\section*{Worked problem: the capillary pull of a receding water front on a polystyrene sphere}

\subsection*{Statement}

A polystyrene sphere of radius \(R=500\,\mathrm{nm}\) adheres to a flat wafer under water. The water recedes, and its front brings the water-air interface into contact with the sphere. The contact angle of the interface on the sphere, measured through the water, is \(\theta=80^\circ\). Away from the sphere the interface is a plane that makes the angle \(\alpha=20^\circ\) with the wafer, and the water fills the wedge between the two.

The surface tension is assumed to be \(\gamma=0.07\,\mathrm{N/m}\). The adhesion is modelled by the nonretarded van der Waals attraction between a sphere and a half-space across water, with an assumed Hamaker constant \(A=0.06\,\mathrm{eV}\) and an assumed gap \(z_0=0.4\,\mathrm{nm}\). For the estimate of gravity, both water and sphere have an assumed density \(\rho=1000\,\mathrm{kg/m^3}\), and \(g=9.8\,\mathrm{m/s^2}\).

\begin{enumerate}
\item[(a)] Derive the largest force with which the interface can hold the sphere against a pull into the water, and evaluate it.
\item[(b)] Find the components of this force normal and parallel to the wafer.
\item[(c)] Compare the normal component with the adhesion, and find the positions of the contact line at which the interface can lift the sphere.
\item[(d)] Find the smallest contact angle that permits lifting at the same \(\gamma\), \(\alpha\), \(A\) and \(z_0\).
\item[(e)] Find the largest force with which the interface can press the sphere towards the wafer.
\item[(f)] Bound the contribution of gravity to the result of (a).
\end{enumerate}

\subsection*{Premises and conventions}

The sphere is smooth and rigid, and the contact angle has a single value. The front moves slowly enough for a static force balance, so viscous forces are omitted. The meniscus around the sphere is axisymmetric about the unit vector \(\mathbf n\), which is normal to the distant interface and points from water to air. Parts (a) to (e) omit gravity and any pressure difference between water and air; part (f) bounds both.

The contact line is then a circle. Let \(\psi\) be the polar angle of this circle, measured at the centre of the sphere from \(\mathbf n\). The part of the sphere within \(\psi\) of \(\mathbf n\) is dry and the rest is wet. A positive force along \(\mathbf n\) pulls the sphere towards the air.

\subsection*{Solution}

\paragraph{(a) The largest pull.}
Consider a plane that contains the axis \(\mathbf n\), and let \(\mathbf e_r\) be the unit vector in it that points radially away from the axis. At the contact line, the outward normal of the sphere and the tangent that points to its wet side are
\begin{equation}
\mathbf N=\sin\psi\,\mathbf e_r+\cos\psi\,\mathbf n,
\qquad
\mathbf t=\cos\psi\,\mathbf e_r-\sin\psi\,\mathbf n .
\end{equation}
The interface leaves the sphere at the angle \(\theta\) from \(\mathbf t\), turned towards \(\mathbf N\). Its direction is therefore
\begin{equation}
\mathbf m=\cos\theta\,\mathbf t+\sin\theta\,\mathbf N
=\cos(\theta-\psi)\,\mathbf e_r+\sin(\theta-\psi)\,\mathbf n .
\label{eq:m}
\end{equation}
Surface tension pulls the sphere along \(\mathbf m\) with the force \(\gamma\) per length of contact line. The line has the length \(2\pi R\sin\psi\). The radial parts cancel around the circle, and the sum of the axial parts is
\begin{equation}
F(\psi)=2\pi R\gamma\,\sin\psi\,\sin(\theta-\psi).
\label{eq:F}
\end{equation}
This force vanishes at \(\psi=\theta\), where the interface meets the sphere without being bent. For \(0<\psi<\theta\) it is positive: the sphere sits deeper in the water than in the unbent position, and the interface pulls it towards the air. Adhesion to the wafer can supply the opposing pull into the water.

The product of sines can be written as
\begin{equation}
\sin\psi\,\sin(\theta-\psi)=\frac{\cos(2\psi-\theta)-\cos\theta}{2}.
\label{eq:product}
\end{equation}
Its largest value is reached when \(\cos(2\psi-\theta)=1\), hence at \(\psi=\theta/2\). With \(1-\cos\theta=2\sin^2(\theta/2)\), the largest pull is
\begin{equation}
F_{\max}=2\pi R\gamma\,\sin^2\frac{\theta}{2}.
\label{eq:Fmax}
\end{equation}
The unit of \(R\gamma\) is \(\mathrm{nm}\times\mathrm{N/m}=\mathrm{nN}\). The data give
\begin{equation}
2\pi R\gamma=2\pi\,(500\,\mathrm{nm})(0.07\,\mathrm{N/m})=220\,\mathrm{nN},
\end{equation}
\begin{equation}
F_{\max}=(220\,\mathrm{nN})\,\sin^2(40^\circ)=90.9\,\mathrm{nN}.
\end{equation}
Equation~(\ref{eq:Fmax}) is an upper bound over all positions of the contact line. The force at a given moment follows from Eq.~(\ref{eq:F}) with the value of \(\psi\) at that moment.

\paragraph{(b) Components relative to the wafer.}
Let \(\mathbf z\) be the wafer normal that points away from the wafer, and let \(\mathbf x\) lie in the wafer plane, perpendicular to the front and pointing towards the water. The interface rises from the wafer in the direction \(\cos\alpha\,\mathbf x+\sin\alpha\,\mathbf z\), with water below it. The normal that points into the air is
\begin{equation}
\mathbf n=-\sin\alpha\,\mathbf x+\cos\alpha\,\mathbf z .
\end{equation}
The force \(F_{\max}\mathbf n\) thus has a lifting component
\begin{equation}
F_z=F_{\max}\cos\alpha=(90.9\,\mathrm{nN})\cos(20^\circ)=85.4\,\mathrm{nN}
\label{eq:lift}
\end{equation}
and a component along the wafer of magnitude
\begin{equation}
|F_x|=F_{\max}\sin\alpha=(90.9\,\mathrm{nN})\sin(20^\circ)=31.1\,\mathrm{nN}.
\end{equation}
The latter points towards the air side, against the motion of the receding front.

\paragraph{(c) Comparison with adhesion.}
For \(z_0\ll R\), the van der Waals force between a sphere and a half-space is
\begin{equation}
F_{\mathrm a}=\frac{AR}{6z_0^2}
=\frac{(0.06\,\mathrm{eV})(500\,\mathrm{nm})}{6\,(0.4\,\mathrm{nm})^2}
=5.01\,\mathrm{nN}.
\label{eq:adhesion}
\end{equation}
It acts along \(-\mathbf z\). The ratio of the largest lift to this adhesion is
\begin{equation}
\frac{F_{\max}\cos\alpha}{F_{\mathrm a}}
=\frac{12\pi\gamma z_0^2}{A}\,\sin^2\frac{\theta}{2}\,\cos\alpha
=17.1.
\label{eq:ratio}
\end{equation}
The radius cancels, because both forces are proportional to \(R\). The ratio exceeds one, so the interface can lift the model sphere if the contact line takes a suitable position.

To find these positions, set the lift at general \(\psi\) equal to the adhesion, \(F(\psi)\cos\alpha=F_{\mathrm a}\). With the dimensionless adhesion
\begin{equation}
q=\frac{F_{\mathrm a}}{2\pi R\gamma\cos\alpha}
=\frac{5.01\,\mathrm{nN}}{(220\,\mathrm{nN})\cos(20^\circ)}
=0.0242,
\end{equation}
Eqs.~(\ref{eq:F}) and (\ref{eq:product}) give \(\cos(2\psi-\theta)=\cos\theta+2q\), and hence
\begin{equation}
\psi_{1,2}=\frac{\theta}{2}\mp\frac12\arccos(\cos\theta+2q).
\label{eq:window}
\end{equation}
The two angles are \(\psi_1=1.42^\circ\) and \(\psi_2=78.6^\circ\). Between them the lift exceeds the adhesion. The point of the sphere nearest the wafer lies at the angle \(\pi-\alpha\) from \(\mathbf n\). Since \(\psi_2<\pi-\alpha\), this point is wet throughout the interval, in agreement with the use of a Hamaker constant for attraction across water.

The lift \(F(\psi)\cos\alpha\) is compared with the adhesion \(F_{\mathrm a}\) in the figure, as a function of the contact-line position \(\psi\), for \(R=500\,\mathrm{nm}\), \(\theta=80^\circ\), \(\alpha=20^\circ\), \(\gamma=0.07\,\mathrm{N/m}\), \(A=0.06\,\mathrm{eV}\) and \(z_0=0.4\,\mathrm{nm}\). The curve lies above the adhesion line over nearly the whole range \(0<\psi<\theta\), and crosses it close to each end, at \(\psi_1\) and \(\psi_2\).

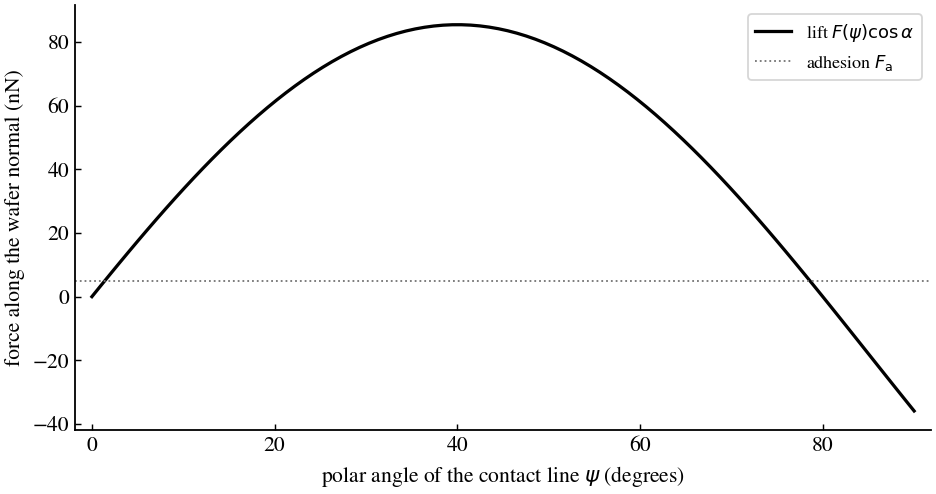

\paragraph{(d) Smallest contact angle.}
Lifting requires \(F_{\max}\cos\alpha\ge F_{\mathrm a}\), which is \(\sin^2(\theta/2)\ge q\). The threshold is
\begin{equation}
\theta_{\min}=2\arcsin\sqrt q=17.9^\circ .
\label{eq:threshold}
\end{equation}
At a smaller contact angle no position of the contact line gives enough lift. The threshold is independent of \(R\), because \(q=A/(12\pi\gamma z_0^2\cos\alpha)\).

\paragraph{(e) The opposite sign.}
When the dry part grows beyond \(\psi=\theta\), Eq.~(\ref{eq:F}) becomes negative and the interface pulls the sphere into the water. By Eq.~(\ref{eq:product}), the most negative value occurs when \(\cos(2\psi-\theta)=-1\), at \(\psi=\theta/2+\pi/2\). Its magnitude is
\begin{equation}
F_{\mathrm{in}}=2\pi R\gamma\,\frac{1+\cos\theta}{2}
=2\pi R\gamma\,\cos^2\frac{\theta}{2}
=129\,\mathrm{nN}.
\end{equation}
The component that presses the sphere towards the wafer is \(F_{\mathrm{in}}\cos\alpha=121\,\mathrm{nN}\). The following values from Eq.~(\ref{eq:F}) show the change of sign.

\begin{center}
\begin{tabular}{lccc}
\hline
Contact line & \(\psi\) (degrees) & \(F\) (nN) & \(F\cos\alpha\) (nN)\\
\hline
\(\theta/4\) & 20 & 65.1 & 61.2\\
\(\theta/2\) & 40 & 90.9 & 85.4\\
\(3\theta/4\) & 60 & 65.1 & 61.2\\
\(\theta\) & 80 & 0 & 0\\
\(\theta/2+\pi/2\) & 130 & −129 & −121\\
\hline
\end{tabular}
\end{center}

\paragraph{(f) Contribution of gravity.}
The capillary length of the model water is
\begin{equation}
\ell=\sqrt{\frac{\gamma}{\rho g}}
=\sqrt{\frac{0.07\,\mathrm{N/m}}{(1000\,\mathrm{kg/m^3})(9.8\,\mathrm{m/s^2})}}
=2.67\,\mathrm{mm}.
\end{equation}
Let the contact circle lie within a height \(\ell\) of the level surface of the water bath. In water at rest, the pressure difference between water and air at the centre of the circle then has a magnitude of at most \(\rho g\ell\). It acts on the projected area \(\pi R^2\sin^2\psi\le\pi R^2\) of the dry cap. The resulting force, relative to the largest pull, is at most
\begin{equation}
\frac{\rho g\ell\,\pi R^2}{F_{\max}}
=\frac{R}{2\ell\,\sin^2(\theta/2)} ,
\label{eq:pressure}
\end{equation}
where \(\rho g=\gamma/\ell^2\) has been used. The value is 2.26 parts in ten thousand.

The weight of the sphere less the buoyancy of its immersed volume lies between zero and the full weight, since both densities are equal. Relative to the largest pull, it is at most
\begin{equation}
\frac{(4/3)\pi R^3\rho g}{F_{\max}}
=\frac{2R^2}{3\ell^2\sin^2(\theta/2)} ,
\label{eq:weight}
\end{equation}
which amounts to 5.65 × 10⁻⁸. Adding a force of bounded magnitude to \(F(\psi)\) cannot shift its maximum by more than that bound. The two terms together therefore change the maximum pull along \(\mathbf n\) by less than one part in a thousand.

\subsection*{Result}

Under the stated premises, the interface pulls the sphere towards the air with at most
\begin{equation}
F_{\max}=2\pi R\gamma\sin^2\frac{\theta}{2}=90.9\,\mathrm{nN},
\qquad
F_{\max}\cos\alpha=85.4\,\mathrm{nN}.
\end{equation}
The second value is the largest lift off the wafer. It exceeds the model adhesion of \(5.01\,\mathrm{nN}\), and lifting occurs if the contact line enters the interval between \(\psi_1\) and \(\psi_2\).